# Width and extinction of the direct image of a dislocation

An X-ray topograph maps the intensity diffracted by each part of a wafer. A dislocation bends the lattice planes around it, and the strongly bent region forms its direct image. The image width sets how closely dislocations can lie and still appear separate. For the pure screws and edges of the sapphire example below, the reflection in which the image vanishes identifies the Burgers vector, up to sign, among the three basal translations.

## Geometry, criterion and result

A non-absorbing plate diffracts X-rays of wavelength $\lambda$ in symmetric Laue geometry: the beams pass through the plate, and the reflecting planes are normal to its surface. The planes have spacing $d$, the diffraction vector $\mathbf h$ has length $1/d$, and $\lambda=2d\sin\theta$. Take right-handed axes with $x$ along $\mathbf h$ and $z$ along the inward surface normal. The incident and diffracted directions are

$$\mathbf s_0=(-\sin\theta,0,\cos\theta),\qquad \mathbf s_h=(\sin\theta,0,\cos\theta).$$

For polarisation along $y$, the extinction length is

$$\Lambda_0=\frac{\lambda\cos\theta}{\chi},\qquad \chi=\frac{r_e\lambda^2|F|}{\pi V}.$$

Here $\chi$ is the modulus of the susceptibility's Fourier coefficient at $\mathbf h$, $r_e$ the classical electron radius, and $F$ the structure factor of a cell of volume $V$.

The dislocation is straight and parallel to the surface, with unit direction $\mathbf l$. Its displacement $\mathbf u$ gains the Burgers vector $\mathbf b$ on a right-handed circuit about $\mathbf l$. The edge component is $\mathbf b_e=\mathbf b-(\mathbf b\cdot\mathbf l)\mathbf l$. The elastic medium is infinite, linear and isotropic, with Poisson ratio $0\le\nu<1/2$.

**Image criterion.** The incident beam is taken to be divergent enough that a misoriented region finds rays at its own Bragg angle. Where the local departure from the Bragg condition exceeds the full width of the perfect crystal's reflection, the region is counted as diffracting kinematically, that is, by single scattering. Its projection along $\mathbf s_h$ is the direct image. The image is called extinct if the departure vanishes everywhere outside the core.

Both routes below give the width of a screw dislocation lying along $\mathbf h$ as

$$W=\frac{|\mathbf h\cdot\mathbf b|\,\Lambda_0}{2\pi},\tag{1}$$

and the extinction condition for a dislocation of any character as

$$\mathbf h\cdot\mathbf b=0,\qquad \mathbf h\cdot\mathbf b_e=0,\qquad \mathbf h\cdot(\mathbf b\times\mathbf l)=0.\tag{2}$$

## Route 1: Bragg's law in real space

### Local misorientation

To first order in the displacement gradients, the deformed planes at position $\mathbf R$ are the surfaces of constant $\mathbf h\cdot(\mathbf R-\mathbf u)$. Their unit normal is $(1,-\partial_yu_x,-\partial_zu_x)$ and their spacing is $d(1+\partial_xu_x)$.

The tilt changes the sine of the glancing angle to $\sin\theta+\cos\theta\,\partial_zu_x$, so that angle rises by $\partial_zu_x$. By Bragg's law, the change of spacing lowers the Bragg angle by $\tan\theta\,\partial_xu_x$. Define $\delta\theta$ as the glancing angle minus the local Bragg angle:

$$\delta\theta=\partial_zu_x+\tan\theta\,\partial_xu_x=\frac{d}{\cos\theta}\,\mathbf s_h\cdot\nabla(\mathbf h\cdot\mathbf u).\tag{3}$$

Two-beam dynamical theory gives the perfect plate a rocking curve proportional to $1/[1+(\Lambda_0\Delta\theta/d)^2]$, where $\Delta\theta$ is the rocking angle and thickness fringes are averaged. Its full width at half maximum, the Darwin width, is $2d/\Lambda_0$. The criterion is therefore $|\delta\theta|>2d/\Lambda_0$.

### Displacement field

Let $r$ be the distance from the line and $\varphi$ the right-handed azimuth about $\mathbf l$, measured from $\mathbf b_e$ if there is an edge component. Volterra's solution, projected on $\mathbf h$, is

$$2\pi\,\mathbf h\cdot\mathbf u=(\mathbf h\cdot\mathbf b)\,\varphi+(\mathbf h\cdot\mathbf b_e)\frac{\sin2\varphi}{4(1-\nu)}+\mathbf h\cdot(\mathbf b\times\mathbf l)\left[\frac{1-2\nu}{2(1-\nu)}\ln\frac{r}{r_0}+\frac{\cos2\varphi}{4(1-\nu)}\right],\tag{4}$$

where the arbitrary length $r_0$ fixes a rigid translation.

### Width

For a screw with $\mathbf l$ along $x$, the first term alone remains. Measure $\varphi$ from $y$ towards $z$, so that $r^2=y^2+z^2$ and $\partial_z\varphi=y/r^2$. Equation (3) becomes

$$\delta\theta=\frac{d\,(\mathbf h\cdot\mathbf b)\,y}{2\pi r^2}.$$

Setting $|\delta\theta|=2d/\Lambda_0$ gives the boundary $r^2=D|y|$, or

$$\left(|y|-\frac D2\right)^2+z^2=\frac{D^2}{4},\qquad D=\frac{|\mathbf h\cdot\mathbf b|\,\Lambda_0}{4\pi}.$$

The kinematical region consists of two cylinders of diameter $D$ that touch along the dislocation. Projection along $\mathbf s_h$ preserves $y$, so the image extends from $-D$ to $D$. Its width $2D$ is equation (1).

### Extinction

If (2) holds, expression (4) vanishes, and so does $\delta\theta$.

Conversely, suppose $\delta\theta=0$ everywhere. By (3), $\mathbf h\cdot\mathbf u$ is then constant along any straight path parallel to $\mathbf s_h$ that misses the core. Since $\mathbf s_h$ is not parallel to $\mathbf l$, $r$ grows without bound towards both ends of the path. Three conclusions follow in turn:

1. The logarithm is the one unbounded term in (4), so $\mathbf h\cdot(\mathbf b\times\mathbf l)=0$.
2. Between the two ends, $\varphi$ changes by $\pm\pi$ while $\sin2\varphi$ returns to its value, so $\mathbf h\cdot\mathbf b=0$.
3. The remaining function $\sin2\varphi$ varies along the path, so $\mathbf h\cdot\mathbf b_e=0$.

These are the conditions (2).

## Route 2: coupled waves and Fourier-space elasticity

### Local detuning

The electric field obeys the Helmholtz equation, with a susceptibility containing the terms $\chi\exp[\pm2\pi i\,\mathbf h\cdot(\mathbf R-\mathbf u)]$. The origin is chosen to make their coefficient positive. Write the field as two waves,

$$E=e^{2\pi i\mathbf K\cdot\mathbf R}\left[D_0+D_h\,e^{2\pi i\,\mathbf h\cdot(\mathbf R-\mathbf u)}\right],$$

with $\mathbf K$ at the Bragg condition of the undeformed crystal. Define $\mathbf G=\nabla(\mathbf h\cdot\mathbf u)$. Keeping first order in the susceptibility and in the gradients, and dropping second derivatives of the amplitudes and of $\mathbf u$, gives the Takagi equations:

$$\mathbf s_0\cdot\nabla D_0=\frac{i\pi\chi}{\lambda}D_h,\qquad \mathbf s_h\cdot\nabla D_h=\frac{i\pi\chi}{\lambda}D_0+2\pi i\,(\mathbf s_h\cdot\mathbf G)D_h.$$

To each point assign the uniformly deformed crystal that has the same $\mathbf G$. In that crystal, amplitudes depending on $z$ alone obey

$$\frac{d}{dz}\begin{pmatrix}D_0\\D_h\end{pmatrix}=\frac{i\pi}{\Lambda_0}\begin{pmatrix}0&1\\1&2\eta\end{pmatrix}\begin{pmatrix}D_0\\D_h\end{pmatrix},\qquad \eta=\frac{\Lambda_0\,\mathbf s_h\cdot\mathbf G}{\cos\theta}.\tag{5}$$

The matrix has eigenvalues $\eta\pm\sqrt{1+\eta^2}$. Starting from $D_0=1$ and $D_h=0$ at $z=0$,

$$|D_h|^2=\frac{\sin^2\left(\pi z\sqrt{1+\eta^2}/\Lambda_0\right)}{1+\eta^2}.\tag{6}$$

The envelope halves at $\eta=\pm1$. The full width is thus 2, and the criterion reads $|\eta|>2$.

Single scattering, obtained by holding $D_0=1$, gives $\sin^2(\pi z\eta/\Lambda_0)/\eta^2$. This is (6) with $1+\eta^2$ replaced by $\eta^2$. Beyond the threshold, the ratio $\eta^2/(1+\eta^2)$ lies between 4/5 and 1.

### Distortion from equilibrium

Let $\beta_{ij}=\partial_iu_j$, and let axes 1, 2 and $\mathbf l$ be right-handed. Stokes's theorem turns the Burgers circuit into

$$\partial_1\beta_{2j}-\partial_2\beta_{1j}=b_j\,\delta(R_1)\,\delta(R_2).$$

Transform in the plane normal to the line, using $f=\int\tilde f\,e^{i\mathbf q\cdot\mathbf R}\,d^2q/(2\pi)^2$. With $\mathbf n=\mathbf q/q$, $\mathbf m=\mathbf l\times\mathbf n$ and summation over repeated indices, the condition becomes $iq\,m_i\tilde\beta_{ij}=b_j$. Nothing varies along $\mathbf l$, so

$$\tilde\beta_{ij}=\frac{m_ib_j+n_iw_j}{iq},$$

with $\mathbf w$ still unknown. Hooke's law makes the stress proportional to $\beta_{ij}+\beta_{ji}+2\nu\,\delta_{ij}\beta_{kk}/(1-2\nu)$. Equilibrium requires the transformed stress to vanish when contracted with $n_i$:

$$\mathbf w+(\mathbf n\cdot\mathbf b)\,\mathbf m+(\mathbf n\cdot\mathbf w)\,\mathbf n+\frac{2\nu}{1-2\nu}(\mathbf m\cdot\mathbf b+\mathbf n\cdot\mathbf w)\,\mathbf n=0.$$

Resolving along $\mathbf l$, $\mathbf m$ and $\mathbf n$ gives

$$\mathbf w=-(\mathbf n\cdot\mathbf b)\,\mathbf m-\frac{\nu}{1-\nu}(\mathbf m\cdot\mathbf b)\,\mathbf n.$$

Since $G_i=\beta_{ij}h_j$, and with $\alpha$ the azimuth of $\mathbf n$ measured from $\mathbf b_e$,

$$\tilde{\mathbf G}=\frac{(\mathbf h\cdot\mathbf b)\,\mathbf m+(\mathbf h\cdot\mathbf w)\,\mathbf n}{iq},\qquad \mathbf h\cdot\mathbf w=\frac{(\mathbf h\cdot\mathbf b_e)\sin\alpha\cos\alpha+\mathbf h\cdot(\mathbf b\times\mathbf l)(\cos^2\alpha-\nu)}{1-\nu}.\tag{7}$$

### Width

For a screw along $x$, $\mathbf w=0$ and $G_x=0$. Hence $\eta=\Lambda_0G_z$, with $\tilde G_z=(\mathbf h\cdot\mathbf b)\,q_y/(iq^2)$. The poles at $q_y=\pm i|q_z|$ give

$$\int_{-\infty}^{\infty}\frac{q_y\,e^{iq_yy}}{i(q_y^2+q_z^2)}\,dq_y=\pi\,\mathrm{sgn}(y)\,e^{-|q_z||y|}.$$

The remaining integral yields

$$\eta=\frac{(\mathbf h\cdot\mathbf b)\Lambda_0}{2\pi}\,\mathrm{sgn}(y)\int_0^\infty e^{-q_z|y|}\cos(q_zz)\,dq_z=\frac{(\mathbf h\cdot\mathbf b)\Lambda_0}{2\pi}\,\frac{y}{y^2+z^2},$$

with $y$ and $z$ now measured from the line. A diffracted ray keeps its $y$ and meets its largest detuning, $|\mathbf h\cdot\mathbf b|\Lambda_0/(2\pi|y|)$, at $z=0$. This exceeds 2 for $|y|<|\mathbf h\cdot\mathbf b|\Lambda_0/(4\pi)$. Such rays fill a strip whose width is equation (1).

Compared with the threshold $|\eta|=2$ in the figure is the screw's detuning $|\eta|=W|y|/(y^2+z^2)$, drawn on one side of the line at four fixed depths $z$. The curve for $z=0$ lies above the others and crosses the threshold at the image edge, $y=W/2$. The range above threshold narrows with depth and shrinks to a point at $z=W/4$, the radius of the cylinders found in Route 1.

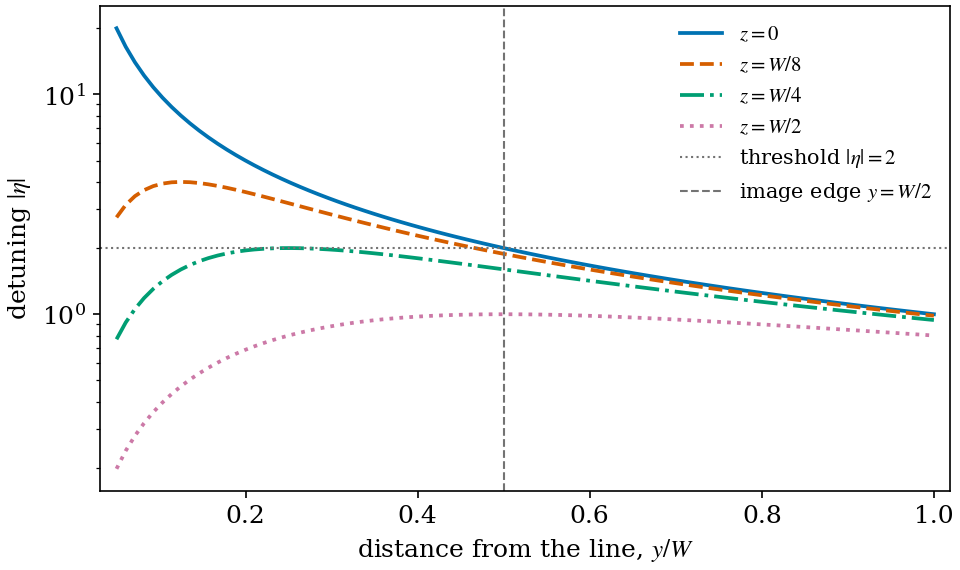

### Extinction

The detuning vanishes everywhere when $\mathbf s_h\cdot\tilde{\mathbf G}=0$ for every $\mathbf n$. By (7), the conditions (2) suffice.

For the converse, choose $\mathbf n$ perpendicular to $\mathbf s_h$. Then $\mathbf s_h\cdot\mathbf m\ne0$, because $\mathbf s_h$ is not parallel to $\mathbf l$, and so $\mathbf h\cdot\mathbf b=0$. It follows that $\mathbf h\cdot\mathbf w$ vanishes for all other directions, and by continuity for every $\alpha$. Taking $\alpha=0$ gives $\mathbf h\cdot(\mathbf b\times\mathbf l)=0$, and $\alpha=\pi/4$ then gives $\mathbf h\cdot\mathbf b_e=0$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Diffraction | Bragg's law applied locally, to first order in the gradients | Two waves with slowly varying amplitudes |
| Local quantity | Misorientation $\delta\theta$ of the planes | Detuning $\eta$ of a uniformly deformed crystal |
| Reflection width | Taken from dynamical theory | Derived from the coupled equations |
| Elastic field | Volterra's solution taken as known | Derived from the Burgers circuit, Hooke's law and equilibrium |

Both routes assume symmetric Laue geometry, no absorption, and a straight line parallel to the surface with the field of an infinite isotropic medium. Comparing (3) with (5) gives $\eta=\Lambda_0\,\delta\theta/d$, so their thresholds coincide.

That threshold is a shared convention. Placing it at $\kappa$ times the Darwin width divides $W$ by $\kappa$ and leaves (2) unchanged.

## Basal dislocations in sapphire

Model a sapphire wafer, cut parallel to the basal plane, as an elastically isotropic plate with the compiled lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009). Take the dislocation lines in the basal plane. Let $\mathbf b$ be one of the three basal translations $\mathbf a_1,\mathbf a_2,\mathbf a_3$, of type $\tfrac13\langle11\bar20\rangle$ and length $a$.

A reflection $HKI0$, with $I=-H-K$, has $1/d^2=4(H^2+HK+K^2)/(3a^2)$. Its products with the three translations are $H$, $K$ and $I$:

| Reflection | $d$ | $\mathbf h\cdot\mathbf a_1$ | $\mathbf h\cdot\mathbf a_2$ | $\mathbf h\cdot\mathbf a_3$ |
|---|---|---|---|---|
| $11\bar20$ | $a/2$ | 1 | 1 | −2 |
| $30\bar30$ | $a/(2\sqrt3)$ | 3 | 0 | −3 |
| $03\bar30$ | $a/(2\sqrt3)$ | 0 | 3 | −3 |
| $3\bar300$ | $a/(2\sqrt3)$ | 3 | −3 | 0 |

**Width.** A screw along $\mathbf a_3$ lies along $\mathbf h$ in the $11\bar20$ reflection, with $|\mathbf h\cdot\mathbf b|=2$. Take $\lambda$ = 0.71 Å and an assumed structure factor $|F|$ = 50 for the hexagonal cell, whose volume is $V=\sqrt3\,a^2c/2$. The model gives:

- a Bragg angle of 8.58°;
- an extinction length of 79.1 µm;
- a Darwin width of 6.01 µrad;
- an image width of $W$ = 25.2 µm.

Parallel screws of density $\rho$ in a plate of thickness $t$ produce $\rho t$ images per unit length of $y$. Their summed widths equal the field of view when $\rho tW=1$. For $t$ = 400 µm, the model reaches this point at $\rho$ = 9900 cm⁻².

**Extinction.** For these lines $\mathbf b\times\mathbf l$ has no basal component, so the third condition in (2) holds for every reflection in the table. A screw has $\mathbf b_e=0$ and an edge has $\mathbf b_e=\mathbf b$, so either one is extinct when $\mathbf h\cdot\mathbf b=0$. Each of the last three reflections therefore extinguishes the screws and edges of one Burgers vector, which identifies that vector up to sign.

For a mixed line at an angle $\psi$ to $\mathbf b$, the reflection of this type with $\mathbf h\cdot\mathbf b=0$ leaves

$$|\mathbf h\cdot\mathbf b_e|=|(\mathbf h\cdot\mathbf l)(\mathbf b\cdot\mathbf l)|=\sqrt3\,|\sin2\psi|.$$

This equals 3/2 at $\psi=\pi/3$. A mixed basal dislocation thus keeps a residual image even when $\mathbf h\cdot\mathbf b$ and $\mathbf h\cdot(\mathbf b\times\mathbf l)$ both vanish.